APPENDIX. LIMITING ERROR OF THE MAXIMUM-LIKELIHOOD CHANGE-POINT

1. Statement and model

Threshold voltage is read once per sampling interval. The readings xᵢ are independent and normal with standard deviation s. Their mean is μ₀ up to and including interval c, and μ₁ = μ₀ + D afterwards, where an implanter repair has shifted the level. Both levels are known and c is not. Take D > 0; the other sign follows on replacing every xᵢ by −xᵢ. Write δ = D/s, let ĉ be the maximum-likelihood estimate of c, and let K = ĉ − c be its error in sampling intervals.

Result. Let the numbers of readings before and after the change tend to infinity at fixed δ, and then let δ → 0. Then

  δ⁴ Var(K) → 26, that is, Var(K) ≃ 26 (s/D)⁴ squared sampling intervals.

The record length does not appear in the limit.

The likelihood as a random walk. Compare the log-likelihood of a change at c + k with that of a change at c. For k > 0 the two differ in the readings c+1, …, c+k, each of which has the form xᵢ = μ₁ + s zᵢ with zᵢ standard normal. Each contributes

  [(xᵢ − μ₁)² − (xᵢ − μ₀)²]/(2s²) = −δ²/2 − δzᵢ.

For k < 0 the readings have mean μ₀, and each contributes −δ²/2 + δzᵢ. The log-likelihood difference therefore consists of two independent random walks that start from 0 at k = 0 and run outwards. Both have independent normal steps of mean −δ²/2 and variance δ². K is the position of the highest point of the pair.

A tail bound. Let Sⱼ be either walk. One step multiplies the mean of exp(Sⱼ/2) by exp(−δ²/4 + δ²/8) = exp(−δ²/8), so exp(Sⱼ/2) is a non-negative supermartingale. By the maximal inequality, the probability that Sⱼ ≥ 0 for some j ≥ k is at most exp(−kδ²/8). The event |K| ≥ k requires this of one of the walks, because the maximum is at least the value 0 at the true change. Hence

  P(δ²|K| ≥ t) ≤ 2 exp(−t/8)

for every t > 0, every δ and every record length. This bound has two consequences.

(a) At fixed δ both walks tend to −∞, so K stops changing once the record is long enough, and its second moment converges to that of the unlimited record. There the two walks have the same law, so K has mean zero and Var(K) = E[K²].

(b) If δ²K converges in law to a variable T as δ → 0, then δ⁴E[K²] → E[T²].

It remains to find E[T²], which is done twice.

2. First derivation: a reflected diffusion

Let W be a two-sided Brownian motion with W(0) = 0, and set X(t) = W(t) − |t|/2. Over a time δ² on either side, moving outwards, X gains a normal increment of mean −δ²/2 and variance δ². The pair of walks is thus X sampled at the times t = kδ². The path of X is continuous, tends to −∞ on both sides and has a unique highest point with probability one. As the grid is refined, δ²K therefore converges to the position T of that point.

Height of one side. For t ≥ 0, exp(X(t)) is a martingale with mean 1. Stopping it when X first reaches x > 0 gives eˣ P(X reaches x) = 1. The supremum of one side thus exceeds x with probability e⁻ˣ.

The gap below the running maximum. For t ≥ 0 define

  Y(t) = sup{X(u): u ≤ t} − X(t),

where u also runs over all negative times. Y(0) is the supremum of the left side, so it has density e⁻ʸ and is independent of the right side. Y then moves as a Brownian motion with drift +1/2, reflected at 0. The event T > t occurs when the path after t rises above X(t) by more than Y(t). That rise is independent of the past and exceeds y with probability e⁻ʸ, so

  P(T > t) = E[exp(−Y(t))].

T is symmetric about 0, hence

  E[T²] = 2 ∫₀^∞ 2t P(T > t) dt = 4 ∫₀^∞ t E[exp(−Y(t))] dt.

Two differential equations. Let E_y denote the mean for Y(0) = y, and define

  v₁(y) = ∫₀^∞ E_y[exp(−Y(t))] dt,  v₂(y) = ∫₀^∞ t E_y[exp(−Y(t))] dt.

Consider the equations

  ½v₁″ + ½v₁′ = −e⁻ʸ,  ½v₂″ + ½v₂′ = −v₁,

with v₁′(0) = v₂′(0) = 0 and both functions vanishing at infinity. Their solutions are

  v₁ = 2(1 + y)e⁻ʸ,  v₂ = 2(y + 2)²e⁻ʸ.

These solutions are the two integrals. By Itô's formula, in which the reflection term drops out because the slope at 0 is zero, E_y[v₁(Y(t))] decreases at the rate E_y[exp(−Y(t))]. Since Y(t) ≥ −X(t) → ∞ and v₁ is bounded and vanishes at infinity, E_y[v₁(Y(t))] falls to 0. Integrating over t gives the first identity. From a later start, the Markov property gives

  E_y[v₁(Y(t))] = ∫ₜ^∞ E_y[exp(−Y(u))] du.

The same argument applied to v₂ gives v₂(y) = ∫₀^∞ E_y[v₁(Y(t))] dt. Exchanging the order of integration turns this into ∫₀^∞ u E_y[exp(−Y(u))] du, which is the second identity.

Averaging over the density e⁻ʸ of Y(0),

  E[T²] = 4 ∫₀^∞ e⁻ʸ v₂(y) dy = 8 ∫₀^∞ (y + 2)² e⁻²ʸ dy = 8(1/4 + 1 + 2) = 26.

3. Second derivation: Spitzer's identity

This route stays with the discrete walks. For one of them let M be the maximum of Sⱼ over j ≥ 0 and τ the index at which it is reached. Spitzer's identity, for a walk with independent, identically distributed steps that tends to −∞, reads for λ, θ ≥ 0

  E[exp(−λδ²τ − θM)] = exp{ −Σₖ (1/k) E[1 − exp(−λδ²k − θSₖ); Sₖ > 0] },

where k runs from 1 to ∞ and the semicolon restricts the mean to the event that follows it.

The limit of the sum. Put t = kδ² and let Nₜ be normal with mean −t/2 and variance t; this is the law of Sₖ. The sum is a Riemann sum of spacing δ² for

  J(λ,θ) = ∫₀^∞ (dt/t) E[1 − exp(−λt − θNₜ); Nₜ > 0].

From 1 − e⁻ᵃ ≤ a, the integrand is at most (λ + θ/√(2πt)) exp(−t/8). This bound is decreasing and integrable, so the sum converges to J.

Evaluation of J. Let r = √(1/4 + 2λ). Differentiating in θ and writing out the normal density,

  ∂J/∂θ = ∫₀^∞ dx e^(−θx) ∫₀^∞ dt x(2πt³)^(−1/2) exp[−λt − (x + t/2)²/(2t)].

The inner integral equals exp[−x(1/2 + r)], hence ∂J/∂θ = 1/(θ + 1/2 + r). At θ = 0,

  ∂J/∂λ = ∫₀^∞ e^(−λt) P(Nₜ > 0) dt = 1/[r(r + 1/2)],

which is the derivative of ln(1/2 + r), since dr/dλ = 1/r. With J(0,0) = 0 this gives J = ln(θ + 1/2 + r). The pair (δ²τ, M) therefore converges in law to a pair, again called (τ, M), with transform

  φ(λ,θ) = E[exp(−λτ − θM)] = 1/(θ + 1/2 + r).

Joining the two sides. Setting λ = 0 gives φ = 1/(1 + θ), so M has density e⁻ˣ in the limit. Let (τ₁, M₁) and (τ₂, M₂) belong to the right and left walks. They are independent, and M₁ = M₂ has probability zero in the limit. Then δ²K converges in law to T, with T = τ₁ if M₁ > M₂ and T = −τ₂ otherwise. Given M₁, the event M₂ < M₁ has probability 1 − exp(−M₁), so by symmetry

  E[T²] = 2 E[τ₁²(1 − exp(−M₁))] = 2[φ_λλ(0,0) − φ_λλ(0,1)],

where the subscripts denote two derivatives in λ. With a = θ + 1/2,

  φ_λλ = 2/[r²(r + a)³] + 1/[r³(r + a)²].

At λ = 0, r = 1/2. The value is 16 for θ = 0 and 3 for θ = 1. Hence

  E[T²] = 2(16 − 3) = 26.

4. The threshold-voltage step

For a step of D = 0.25 s, the limiting formula gives a variance of 6656 squared sampling intervals and a standard deviation of √26 (s/D)² = 81.6 sampling intervals. If each interval instead supplies the mean of q readings with independent errors of standard deviation s, then s² is replaced by s²/q. At fixed q the limiting variance is divided by q², and the standard deviation by q.

Can this standard deviation be read as that of a normal error? The plot compares the probability that |T| exceeds t, found by inverting the transform 2[φ(λ,0) − φ(λ,1)] of |T|, with that of a normal variable of the same variance, 26. It cannot: errors beyond one standard deviation are rarer than the normal law predicts, but very large errors are much more frequent.

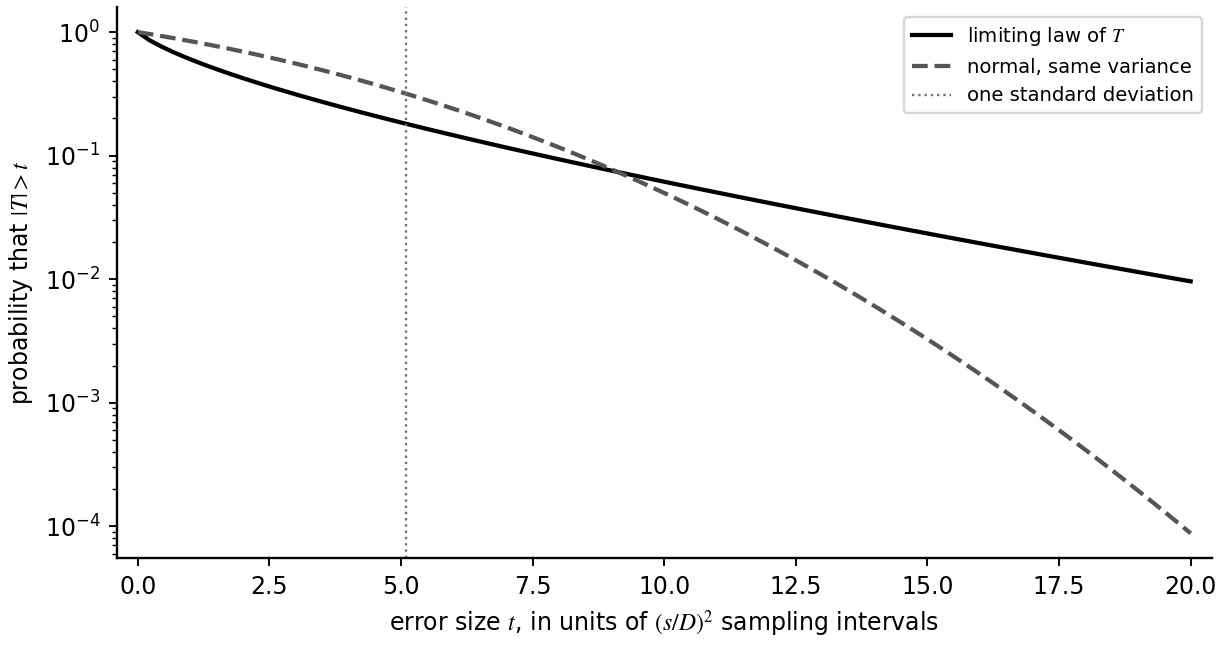

5. What each route assumes

Both routes assume independent normal readings, equal standard deviation on the two sides, known levels and a single change. Both take the long-record limit before the small-step limit, and both use the tail bound of section 1 to pass from convergence in law to convergence of the variance.

The first route also uses the normality of the steps to place the walks on a Brownian path. It then relies on the continuity and unique maximum of that path, the Markov property and Itô's formula for the reflected gap. It needs no joint law of the height and position of a maximum.

The second route also uses Spitzer's identity, whose conditions are independent, identically distributed steps and a walk that tends to −∞. Normality enters through the law of Sₖ in the sum. The route needs no continuous path and no differential equation, and it obtains the exponential law of the maximum from the transform instead of from a stopped martingale.